Question: How do the Darken equations follow from Onsager's linear laws, and how far does a marker move in a Si–Ge multilayer?

I am modelling the anneal of a periodic Si–Ge multilayer. I give Ge and Si different tracer diffusion coefficients, so their fluxes through a lattice plane do not cancel, yet I also want the number of atoms per volume to stay constant. How do these two statements fit together? How do I arrive at one diffusion equation, where does the thermodynamic factor enter, and what happens to an inert marker placed at one of the interfaces?

Answer

Unequal fluxes are compatible with constant density when the lattice planes themselves move. Their velocity and the single diffusion coefficient follow from the premises below.

Conventions and premises

A substitutional crystal holds species 1 and 2 with atom fractions x₁ = x and x₂ = 1 − x. The composition varies along z, and a prime means ∂/∂z. Chemical potentials μᵢ are per atom, and k is Boltzmann's constant. Fluxes count atoms per area and time and are positive toward +z. A marker is an inert point that moves with its lattice plane. The flux through a lattice plane (the lattice frame) is written Jᵢ, and the flux through a plane fixed in the laboratory is written jᵢ.

(A) The temperature T is uniform, the crystal is free of stress and of external fields, local equilibrium holds, and the fluxes are linear in the forces.

(B) The molar volume is constant, so the number c of atoms per volume is independent of composition. The cross-section is fixed, and the lattice moves along z.

(C) Atoms move by exchange with vacancies. The vacancies are taken in the dilute limit, so they carry a flux but do not enter c or the atom fractions. Sources and sinks throughout the crystal keep their chemical potential at μ_V = 0.

(D) There is no cross coupling: each kind of atom, with isotopes counted as separate kinds, responds to the gradient of its own chemical potential and to no other. Isotopes of one element have the same positive mobility and mix ideally.

Problem 1. Fluxes and forces

Find the entropy production in the lattice frame and write down the linear laws for J₁ and J₂.

Solution. Each jump moves an atom and a vacancy in opposite directions, so the vacancy flux J_V satisfies

J₁ + J₂ + J_V = 0.   (1)

Let s be the number of vacancies created per volume and time. At uniform temperature the entropy production per volume, σ, is the sum of the products of fluxes and forces:

Tσ = −J₁μ₁′ − J₂μ₂′ − J_V μ_V′ − s μ_V.

Premise (C) removes the last two terms and leaves

Tσ = −J₁μ₁′ − J₂μ₂′.   (2)

The forces conjugate to J₁ and J₂ are therefore −μ₁′ and −μ₂′, and the linear laws read

J₁ = −L₁₁μ₁′ − L₁₂μ₂′,
J₂ = −L₂₁μ₁′ − L₂₂μ₂′,

with L₁₂ = L₂₁ by Onsager's reciprocity theorem in zero magnetic field. Premise (D) sets this cross coefficient to zero, so

Jᵢ = −Lᵢᵢ μᵢ′.   (3)

Equation (1) does not force J₁ and J₂ to cancel, because the vacancy flux takes up their sum.

Problem 2. The thermodynamic factor

Express both forces through the composition gradient, and show that one factor serves for both species. Evaluate it for a regular solution.

Solution. Define the activity coefficients γᵢ by μᵢ = μᵢ⁰ + kT ln(γᵢxᵢ), where μᵢ⁰ belongs to the pure species. Differentiation gives dμ₁ = kTΦ dx₁/x₁ with

Φ = 1 + d ln γ₁/d ln x₁.   (4)

At fixed temperature and pressure the Gibbs–Duhem relation is x₁dμ₁ + x₂dμ₂ = 0. Since dx₂ = −dx₁, it gives dμ₂ = −kTΦ dx₁/x₂ = kTΦ dx₂/x₂. Hence for both species

μᵢ′ = kTΦ xᵢ′/xᵢ.   (5)

The Gibbs energy per atom is g = x₁μ₁ + x₂μ₂. By the Gibbs–Duhem relation its slope is dg/dx = μ₁ − μ₂, and a second derivative gives

d²g/dx² = kTΦ (1/x₁ + 1/x₂) = kTΦ/(x₁x₂).   (6)

Thus Φ has the sign of the curvature of g.

A regular solution with a constant interaction energy Ω is defined by

g = x₁μ₁⁰ + x₂μ₂⁰ + Ωx₁x₂ + kT (x₁ ln x₁ + x₂ ln x₂).

From μ₁ = g + x₂ dg/dx one finds μ₁ = μ₁⁰ + kT ln x₁ + Ωx₂², so ln γ₁ = Ωx₂²/(kT). Equation (4) then gives

Φ = 1 − 2Ωx₁x₂/(kT).   (7)

The largest value of x₁x₂ is 1/4, so Φ is positive at every composition if Ω < 2kT.

Problem 3. Tracer and intrinsic coefficients

Relate Lᵢᵢ to the tracer diffusion coefficient Dᵢ*, and find the lattice-frame fluxes in a composition gradient.

Solution. Write Lᵢᵢ = c xᵢ Mᵢ. By (3) the mobility Mᵢ is the drift velocity of species i per unit force, and it may depend on composition.

Take a chemically uniform alloy in which some atoms of species 1 are labelled isotopes, making up a fraction y(z) of all atoms. The isotopes mix ideally and γ₁ is uniform, so the labelled atoms have the chemical potential kT ln y plus a constant. By premise (D) their flux is

J* = −c y M₁ · kT y′/y = −c kT M₁ y′.

The unlabelled atoms of species 1 have the gradient −y′ and carry the opposite flux, so the alloy stays chemically uniform. The tracer coefficient is defined by J* = −c D₁* y′, which gives the Einstein relation D₁* = kT M₁. The same argument holds for species 2, so

Lᵢᵢ = c xᵢ Dᵢ*/(kT).   (8)

Now insert (5) and (8) into (3). The factors xᵢ and kT cancel:

Jᵢ = −c Dᵢ xᵢ′,   Dᵢ = Dᵢ* Φ.   (9)

The Dᵢ are called the intrinsic diffusion coefficients. Both contain the same Φ, so D₁/D₂ = D₁*/D₂*.

Problem 4. The marker velocity

Find the velocity v(z, t) of the lattice planes. Fix the laboratory frame to a lattice plane at which x′ = 0 at all times, such as a mirror plane of the composition profile.

Solution. A lattice moving at velocity v carries c xᵢ v atoms of species i per area and time, in addition to those that diffuse through it:

jᵢ = Jᵢ + c xᵢ v.   (10)

Atoms are conserved, so c ∂xᵢ/∂t = −jᵢ′. Adding the two equations and using x₁ + x₂ = 1 gives (j₁ + j₂)′ = 0, so the total flux is the same at every z. At the reference plane v = 0, and J₁ = J₂ = 0 by (9). The total flux therefore vanishes everywhere:

J₁ + J₂ + c v = 0.

With (9) and x₂′ = −x₁′ this becomes

v = (D₁ − D₂) ∂x₁/∂z = (D₁* − D₂*) Φ ∂x₁/∂z.   (11)

This is the Kirkendall marker velocity, the first of Darken's equations. For Φ > 0 and D₁* > D₂*, v has the sign of x₁′, so markers move toward the side that is richer in the faster species.

Comparison with (1) shows that J_V = c v. Dilute vacancies store no sites, so their balance is s = J_V′ = c v′. Lattice planes are therefore inserted where v′ > 0 and removed where v′ < 0, and this keeps the density constant although J₁ + J₂ ≠ 0.

Problem 5. The interdiffusion coefficient

Show that the composition obeys a single diffusion equation in the laboratory frame, and find the entropy production in terms of its coefficient.

Solution. Insert (9) and (11) into (10):

j₁ = −c D₁ x′ + c x₁(D₁ − D₂) x′ = −c (x₂D₁ + x₁D₂) x′.

Since j₂ = −j₁, both species obey jᵢ = −c D xᵢ′ with the same coefficient D. Conservation of atoms gives

∂x/∂t = ∂/∂z (D ∂x/∂z),   (12)

D = x₂D₁ + x₁D₂ = (x₂D₁* + x₁D₂*) Φ.   (13)

Equation (13) is the second of Darken's equations. Like (11), it holds under premises (A) to (D) for any composition dependence of D₁*, D₂* and Φ.

Each tracer coefficient is weighted with the fraction of the other species. In a regular solution the limit x₁ → 0 gives Φ → 1 and D → D₁*, so the dilute species sets the rate of mixing.

For the entropy production, insert (3), (5) and (8) into (2), then use (6) and (13):

Tσ = c kT Φ² (D₁*/x₁ + D₂*/x₂) (x′)² = c D (d²g/dx²) (x′)².

The last form equals −j₁(μ₁ − μ₂)′, so one laboratory flux and one force account for the whole dissipation. Both D and d²g/dx² have the sign of Φ, so σ ≥ 0 for either sign.

Problem 6. A multilayer with a small modulation

An infinite stack has period Λ and layers of equal thickness. At t = 0 the composition is x₀ + a for |z| < Λ/4 and x₀ − a in the rest of the period, with a > 0 and Φ(x₀) > 0. To first order in a, find x(z, t) and the displacement u(t) of a marker that starts at the interface z = Λ/4.

Solution. The plane z = 0 is a mirror plane and fixes the laboratory frame. The gradient x′ is of first order in a, so D and δ = D₁ − D₂ are evaluated at x₀. Equation (12) is then linear, and a mode cos(nqz) with q = 2π/Λ decays at the rate n²q²D. Expanding the initial square wave in these modes gives

x = x₀ + (4a/π) Σ [sin(nπ/2)/n] cos(nqz) exp(−n²t/τ),
τ = Λ²/(4π²D).   (14)

Here and below, Σ runs over n = 1, 3, 5, …

The displacement is itself of first order in a, so to this order v is evaluated at the starting position. There qz = π/2, and differentiation of (14) produces the factor sin²(nπ/2) = 1 in every term. Equation (11) becomes

v = −(8aδ/Λ) Σ exp(−n²t/τ).

Integrating over time and using Σ 1/n² = π²/8 gives

u(t) = u∞ [1 − (8/π²) Σ exp(−n²t/τ)/n²],   (15)

where the final displacement is

u∞ = −(aΛ/4) δ/D
   = −(aΛ/4) (D₁* − D₂*)/[(1 − x₀)D₁* + x₀D₂*].   (16)

A negative u points toward the centre of the layer rich in species 1. The factor Φ cancels in (16): it changes the time τ and leaves the final displacement unchanged.

As t/τ → 0, the sum in v, whose terms are spaced by 2 in n, approaches half the integral of exp(−n²t/τ) over n from 0 to ∞. That half is (1/4)√(πτ/t). Then v = −aδ/√(πDt), and the early displacement is

u = −2aδ √(t/(πD)).   (17)

The period has dropped out of (17). The marker starts with a √t law that is independent of the neighbouring interfaces, and it comes to rest at a distance proportional to Λ.

Problem 7. A multilayer with any modulation

Take the same stack with an amplitude a of any size. Suppose that r = D₁*/D₂* is independent of composition, and that D stays above a positive bound over the compositions present. Find the final displacement of the interface marker.

Solution. Let Z(t) be the position of the marker, with Z(0) = Λ/4. The number of atoms of species i per area between the mirror plane and the marker is

Nᵢ = c ∫ xᵢ dz, taken from 0 to Z.

No atoms cross z = 0. Differentiating the integral, including its moving upper limit, and using (10) gives

dNᵢ/dt = −jᵢ(Z) + c xᵢ(Z) v = −Jᵢ(Z).

By (9), J₁ + rJ₂ = −c (D₁ − rD₂) x′ = 0. For each atom of species 2 that crosses the marker plane, r atoms of species 1 cross it the other way, and so

N₁ + rN₂ = constant.   (18)

To find the final state, multiply (12) by x − x₀ and integrate by parts over one period:

d/dt ∫ (x − x₀)² dz = −2 ∫ D (x′)² dz.

The mean composition is conserved and D stays above a positive bound, so the profile relaxes to the uniform value x₀. Equating the initial and final values of (18) gives

(Λ/4) [x₀ + a + r(1 − x₀ − a)] = Z(∞) [x₀ + r(1 − x₀)].

The displacement Z(∞) − Λ/4 is therefore

u∞ = −(aΛ/4) (r − 1)/[x₀ + r(1 − x₀)].   (19)

Dividing the numerator and denominator of (16) by D₂* gives the same expression. For constant r, the first-order result for the final displacement thus holds at any amplitude.

Problem 8. A model Si–Ge multilayer

Let Ge be species 1 and Si species 2, and assume that the stack obeys premises (A) to (D). Its period is 40 nm, its layers have equal thickness and Ge fractions of 0.35 and 0.25, and it is annealed at 1100 K. Assume the composition-independent tracer coefficients D₁* = 3.0 × 10⁻²¹ m²/s and D₂* = 1.0 × 10⁻²¹ m²/s, and a regular solution with an assumed Ω = 40 meV. All results below belong to this model.

(a) Find Φ, D₁, D₂, D and τ at the mean composition.

(b) Follow the modulation and the interface marker in time, to first order in a, and find the final spacing of the markers.

(c) A second stack has the same geometry, compositions, temperature and Ω, but unknown tracer coefficients. Find them, to first order in a, from the made-up readings τ = 25000 s and u∞ = −0.3 nm.

(d) Return to the assumed tracer coefficients and find the final displacement for layers of pure Ge and pure Si with the same period and equal thickness.

Solution.

(a) The mean Ge fraction is x₀ = 0.30 and the amplitude is a = 0.05. The thermal energy is kT = 94.8 meV, so Ω < 2kT and Φ is positive at every composition. Equations (7), (9), (13) and (14) give

Φ = 0.823,
D₁ = 2.47 × 10⁻²¹ m²/s,
D₂ = 8.23 × 10⁻²² m²/s,
D = 1.97 × 10⁻²¹ m²/s,
τ = 2.05 × 10⁴ s.

An ideal solution (Ω = 0) with the same tracer coefficients would have τ = 1.69 × 10⁴ s. The positive Ω lowers the curvature of g and slows the mixing.

(b) By (14), the first harmonic of the profile keeps the fraction f = exp(−t/τ) of its initial amplitude. With δ = 1.65 × 10⁻²¹ m²/s, equation (15) gives the displacement:

t = 2000 s:   f = 0.907,   u = −0.0934 nm
t = 20000 s:   f = 0.377,   u = −0.289 nm
t = 60000 s:   f = 0.0538,   u = −0.399 nm

At the first of these times the √t law (17) gives −0.0934 nm, in agreement with the series. The final displacement is u∞ = −0.417 nm. Since r = 3.0 is constant in the model, Problem 7 shows that this value needs no expansion in a.

The displacement stays close to the √t law until t is about τ, and only then bends away toward u∞. The plot compares the series (15) with the law (17) for Λ = 40 nm, a = 0.05 and Ω = 40 meV at 1100 K. In an ideal solution with the same tracer coefficients the marker moves sooner but approaches the same final position, because Φ changes only the time scale.

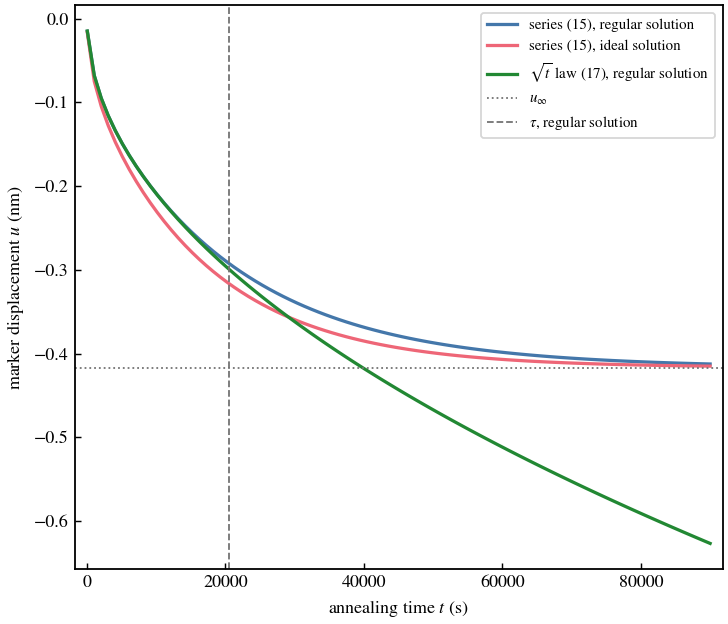

Ge is the faster species here, so the markers on both faces of a Ge-rich layer move toward its centre. Their spacing shrinks from 20.00 nm to Λ/2 + 2u∞ = 19.17 nm. The spacing across a Si-rich layer grows to 20.83 nm, and the period is unchanged.

(c) The decay time and (14) give D = Λ²/(4π²τ) = 1.62 × 10⁻²¹ m²/s. The displacement and (16) give δ = −4Du∞/(aΛ) = 9.73 × 10⁻²² m²/s. Solving (13) together with δ = D₁ − D₂ yields

D₁ = D + x₀δ,   D₂ = D − (1 − x₀)δ.

Division by Φ gives D₁* = 2.33 × 10⁻²¹ m²/s for Ge and D₂* = 1.14 × 10⁻²¹ m²/s for Si. With Φ known, the decay of the modulation fixes the weighted mean of the tracer coefficients, and the marker displacement fixes their ratio.

(d) Pure layers have x₀ = a = 1/2. Because Φ is positive at every composition, D meets the condition of Problem 7, and (19) becomes

u∞ = −(Λ/4)(r − 1)/(r + 1) = −5 nm.

The markers that enclosed 20 nm of pure Ge end up 10 nm apart, with an alloy of equal parts Ge and Si between them. Counted as thicknesses of pure material, 15 nm of Ge has left the marked slab and 5 nm of Si has entered it. The ratio of these amounts is 3.0, which equals D₁*/D₂* as (18) requires.